Dear colleague,

A graded film can transmit light of one frequency and polarisation without reflection at every angle of incidence. Here is a family of profiles that do it, the Kay–Moses potentials, derived twice and then evaluated for a model silicon oxynitride film.

Conventions and result

Take a linear, isotropic, lossless, nonmagnetic medium whose index n(x) tends to the same value n_s as x → ±∞. Let the electric field be perpendicular to the plane of incidence (s polarisation), with amplitude ψ(x) exp(iβz − iωt), and put k₀ = 2π/λ, with λ the vacuum wavelength. This field does not vary along its own direction, so its divergence vanishes and Maxwell's equations reduce to

−ψ″ + Uψ = k²ψ,   U = −k₀²(n² − n_s²),   k² = k₀²n_s² − β².   (1)

Primes mean d/dx. Light arriving at an angle θ to the normal has k = k₀n_s cos θ. A bound state, k = iκ with κ > 0, is a guided mode. We require, with the integral over the whole line,

∫ (1 + x²)|U| dx < ∞.   (2)

A wave incident from the right is exp(−ikx) + R exp(ikx) at +∞ and T exp(−ikx) at −∞, with |R|² + |T|² = 1. Let f(x,k) be the solution that approaches exp(ikx) at +∞. Since U is real, complex conjugation shows that R = 0 is equivalent to f → exp(ikx)/T at −∞, so reflection vanishes from both sides together.

The result is that R = 0 for all real k ≠ 0 if and only if

U = −2 (ln det A)″,
A_jl = δ_jl + c_j c_l exp(−(κ_j + κ_l)x)/(κ_j + κ_l),   (3)

with 0 < κ_1 < … < κ_N and c_j > 0; N = 0 means U = 0. The bound states lie at k = iκ_j, and

T = ∏_j (k + iκ_j)/(k − iκ_j).   (4)

Write q_jl = |κ_j − κ_l|/(κ_j + κ_l), and let Q_j be the product of q_jl over all l ≠ j. The potential is even for the symmetric constants

c_j² = 2κ_j/Q_j.   (5)

Now take κ_j = ja with a > 0. The products of j + l and of |j − l| over l ≠ j are (N + j)!/(2j·j!) and (j − 1)!(N − j)!, so (5) becomes c_j² = a(N + j)!/[j!(j − 1)!(N − j)!]. For these constants we shall find

U = −N(N + 1)a² sech²(ax).   (6)

First derivation: the Marchenko equation

Suppose that U obeys (2) and does not reflect. Under (2) there are finitely many bound states, each nondegenerate. Call their decay constants κ_j, and define c_j > 0 by requiring c_j f(x,iκ_j) to have unit norm. Marchenko's theorem for real U obeying (2) states that

f(x,k) = exp(ikx) + ∫_x^∞ K(x,y) exp(iky) dy,
U = −2 d[K(x,x)]/dx,   (7)

where, for y ≥ x,

K(x,y) + M(x + y) + ∫_x^∞ K(x,r) M(r + y) dr = 0,   (8)

M(s) = (1/2π) ∫ R(k) exp(iks) dk + Σ_j c_j² exp(−κ_j s).

With R = 0 the kernel separates: M(x + y) = Σ_j g_j(x)g_j(y), where g_j(x) = c_j exp(−κ_j x). By (8), K is then a combination of the g_j(y), which we write as

K(x,y) = −Σ_j φ_j(x) g_j(y).

The integral of g_j g_l from x to ∞ is g_j(x)g_l(x)/(κ_j + κ_l). The g_j are linearly independent, so their coefficients in (8) vanish separately, which gives

Σ_l A_jl φ_l = g_j,   (9)

with the matrix of (3). This matrix is the identity plus a Gram matrix, hence positive definite and invertible at every x. Its derivative is A′ = −g gᵀ, with g the column of the g_j. Jacobi's formula for the derivative of a determinant gives

K(x,x) = −gᵀA⁻¹g = tr(A⁻¹A′) = (ln det A)′,

and (7) turns this into (3).

To find T, put w_j = φ_j g_j and do the integral in (7):

f(x,k) = exp(ikx) [1 − Σ_j w_j/(κ_j − ik)].   (10)

Row l of (9), divided by g_l, reads

w_l/g_l² + Σ_j w_j/(κ_j + κ_l) = 1.   (11)

As x → −∞, every 1/g_l² vanishes. The remaining matrix 1/(κ_j + κ_l) is the Gram matrix of the exp(−κ_j r) on r > 0 and is invertible, so the w_j have finite limits. In that limit the bracket in (10), multiplied by ∏(k + iκ_j), is a polynomial in k of degree N with leading coefficient 1. By (11) it vanishes at each k = iκ_l. Therefore

1 − Σ_j w_j(−∞)/(κ_j − ik) = ∏_j (k − iκ_j)/(k + iκ_j).   (12)

The left side is 1/T, which proves (4).

Next let U be even. Equations (10) and (11) give φ_j = c_j f(x,iκ_j), so φ_j is the normalised bound state. Its tails are c_j exp(−κ_j x) on the right and [w_j(−∞)/c_j] exp(κ_j x) on the left. A nondegenerate state of an even potential is even or odd, so c_j² = |w_j(−∞)|. The residues of (12) at k = −iκ_j give

w_j(−∞) = 2κ_j ∏_(l≠j) (κ_j + κ_l)/(κ_j − κ_l),

whose magnitude is 2κ_j/Q_j. This is (5).

It remains to identify the well (6). Insert it in (1) with f = exp(ikx) h(ξ) and ξ = (1 − tanh ax)/2, which gives

ξ(1 − ξ) d²h/dξ² + (1 − ik/a − 2ξ) dh/dξ + N(N + 1)h = 0.

The solution with h = 1 at ξ = 0 is the hypergeometric function ₂F₁(−N, N + 1; 1 − ik/a; ξ), a polynomial of degree N. Being a polynomial, it tends to a constant as ξ → 1, that is as x → −∞, so f tends to a multiple of exp(ikx) and no reflected wave appears. The Chu–Vandermonde sum gives this constant as ∏_j (k − ija)/(k + ija), and comparison with (12) gives κ_j = ja. Being even and reflectionless, the well (6) is therefore (3) with these κ_j and the constants (5).

Second derivation: factorisation

This route starts from the uniform medium and adds one guided mode at a time. Suppose that v is a real solution of (1) at k² = −κ² that has no zeros, and put σ = v′/v, so that σ′ + σ² = U + κ². With D = d/dx, B = D − σ and B† = −D − σ, multiplication gives

B†B = −D² + U + κ²,
BB† = −D² + U − 2σ′ + κ².

Since (BB†)B = B(B†B), the operator B carries every solution for U into a solution, at the same k, for U − 2(ln v)″. This is one Darboux step.

For N steps choose 0 < κ_1 < … < κ_N, constants b_j > 0, and the solutions of the free equation

u_j = exp(κ_j x) + (−1)^(j−1) b_j exp(−κ_j x).

Let W_m be the Wronskian of u_1, …, u_m, with W_0 = 1. We first show that it is positive. Expand it column by column, and label each term by the set S of indices for which the decaying exponential was taken. Put μ_j = −κ_j for j in S and μ_j = κ_j otherwise. The Wronskian of the exponentials exp(μ_j x) is exp(x Σμ_j) times the Vandermonde product ∏_(l<j) (μ_j − μ_l). For l < j the factor μ_j − μ_l has the sign of μ_j. Each j in S thus contributes j − 1 negative factors, which cancel the sign written into u_j. Every term is positive, so W_m has no zeros.

Now define the steps recursively. Let L_m = B_m … B_1, with L_0 = 1, and build B_m from v_m = L_(m−1) u_m. Then L_m has order m and leading coefficient 1, and it annihilates u_1, …, u_m. These properties fix it, because the difference of two such operators has order below m and yet m independent solutions. Hence L_m ψ is the Wronskian of u_1, …, u_m, ψ divided by W_m. In particular v_m = W_m/W_(m−1), which has no zeros, so each step is allowed. The logarithms telescope, leaving

U = −2 (ln W_N)″.   (13)

To connect this with (3), divide each term of W_N by the term with S empty, which is V exp(x Σκ_j) with V = ∏_(l<j) (κ_j − κ_l). Each j in S supplies b_j exp(−2κ_j x), and each pair with one member in S and the other outside supplies 1/q_jl. The product of 1/Q_j over S contains these pairs once and the pairs inside S twice. Removing the latter gives

W_N/[V exp(x Σκ_j)] = Σ_S ∏_(j in S) [(b_j/Q_j) exp(−2κ_j x)] ∏_(l<j in S) q_jl².   (14)

On the other hand, det A is the sum of the principal minors of A − 1, the empty minor counting as 1. Cauchy's determinant formula says that the minor of 1/(κ_j + κ_l) on S is the product of the 1/(2κ_j) over S times the product of the q_jl² over the pairs in S. So det A is the sum in (14) when

b_j = c_j² Q_j/(2κ_j).

The logarithms of W_N and det A then differ by a linear function of x, and (13) becomes (3).

The extreme exponents in W_m are ±(κ_1 + … + κ_m)x. Consequently σ_m = v_m′/v_m tends exponentially to ±κ_m as x → ±∞, its derivatives decay exponentially, and U obeys (2). Each B_m multiplies exp(ikx) by ik − κ_m on the far right and by ik + κ_m on the far left. Thus

f = L_N exp(ikx)/∏_m (ik − κ_m)

has no part exp(−ikx) at −∞, and 1/T = ∏_m (ik + κ_m)/(ik − κ_m). This proves R = 0 and (4).

At k = iκ the same f decays on the right, and it grows on the left unless κ is one of the κ_j. For those values, L_N u_j = 0 makes L_N exp(−κ_j x) a multiple of L_N exp(κ_j x), which decays on the left. The bound states are therefore these N.

The constants (5) mean b_j = 1. The u_j are then alternately 2 cosh(κ_j x) and 2 sinh(κ_j x), so each W_m has definite parity and, being positive, is even. Hence U is even. For κ_j = ja, suppose that m − 1 steps have produced −m(m − 1)a² sech²(ax), as is true for m = 1. The function v = cosh^m(ax) satisfies

v″/v = m²a² − m(m − 1)a² sech²(ax).

It is an even solution of the same equation as the even function v_m, so the two are proportional. Step m adds −2(ln v)″ = −2ma² sech²(ax) and yields −m(m + 1)a² sech²(ax). Induction gives (6).

What each route assumes

The first route assumes that a real reflectionless potential obeying (2) is given, and it takes Marchenko's theorem as its premise. It needs R = 0 on the whole real k axis, including values above k₀n_s that no angle of incidence reaches. In return it shows that every such potential has the form (3), and it identifies c_j as the tail amplitude of the normalised mode. It proves necessity.

The second route assumes a form for the starting functions, with ordered, distinct κ_j and positive b_j. Positivity keeps the potential finite: for N = 1 and b_1 = −1, (13) would give the singular 2κ_1²/sinh²(κ_1 x). Beyond that it uses differentiation and the determinants of Vandermonde and Cauchy, and no inverse-scattering theorem. It shows that every choice of the constants in (3) gives a smooth reflectionless potential. It proves sufficiency, so the two routes together establish the equivalence.

The optical reading of both rests on the premises of (1): s polarisation, a real index, one frequency, and the same outer medium extending to infinity on both sides, with the tails of the profile uncut.

The model film

By (1) and (6), the profile to grow is

n(x)² = n_s² + (n_p² − n_s²) sech²(ax),
a = k₀ √[(n_p² − n_s²)/(N(N + 1))],

where n_p is the peak index. Since U does not contain θ, this profile has R = 0 at the design wavelength for every angle short of grazing.

Model the oxynitride by an assumed outer index n_s = 1.45 and an assumed peak index n_p = 1.60; the numbers below belong to this model. For λ = 633 nm and N = 2 we get 1/a = 365 nm. The full width at half maximum of n² − n_s² is 2 arcosh(√2)/a = 643 nm.

You can check such a film in two ways. Its two s-polarised guided modes have the effective indices β/k₀ = √[n_s² + (ja/k₀)²], namely 1.552 for j = 2 and 1.476 for j = 1. By (4), the transmitted wave keeps its amplitude and gains the phase 2 Σ_j arctan(κ_j/k) relative to the uniform medium, which is 1.10 rad at normal incidence. Neither the indices nor the phase contain the c_j, so all profiles (3) with these two κ_j, symmetric or not, give you the same readings.

The index n(x) is plotted for three such profiles, all with κ_1 = a, κ_2 = 2a and b_2 = 1, at n_s = 1.45 and λ = 633 nm. The choice b_1 = 1 is the symmetric film with peak index 1.60; b_1 = 3 gives it a shoulder, and b_1 = 30 splits off a second, lower peak. All three are reflectionless and share the two effective indices marked by the horizontal lines.

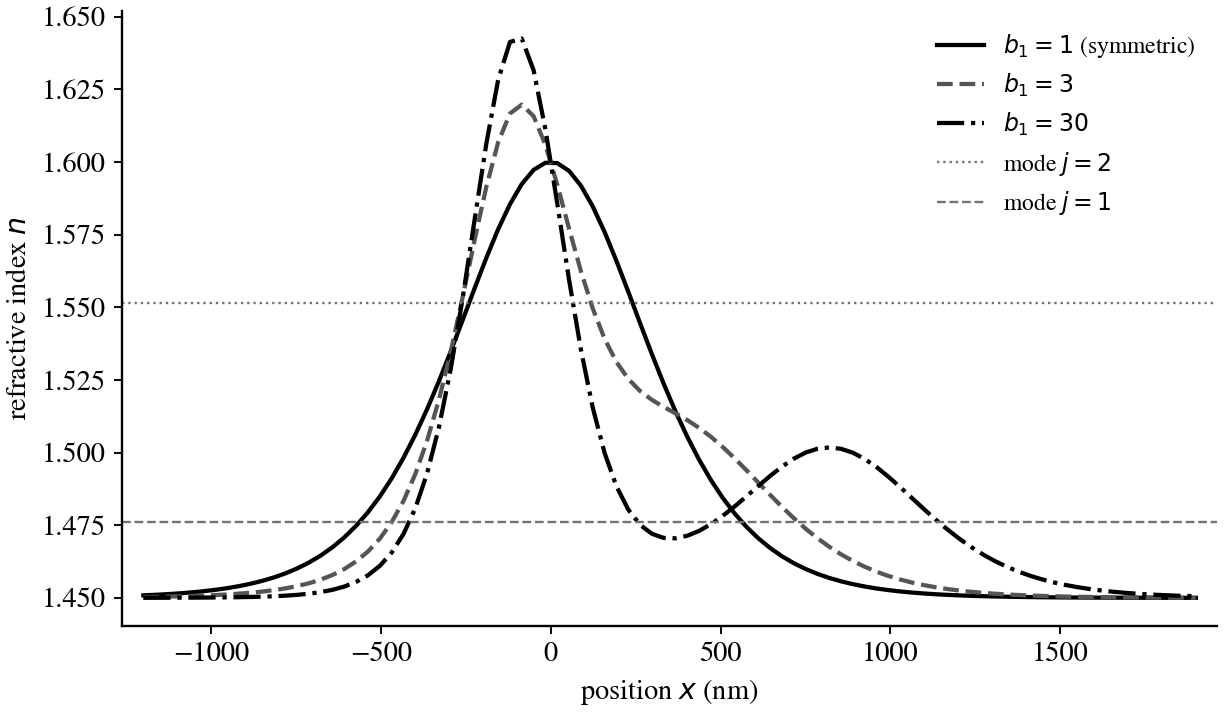

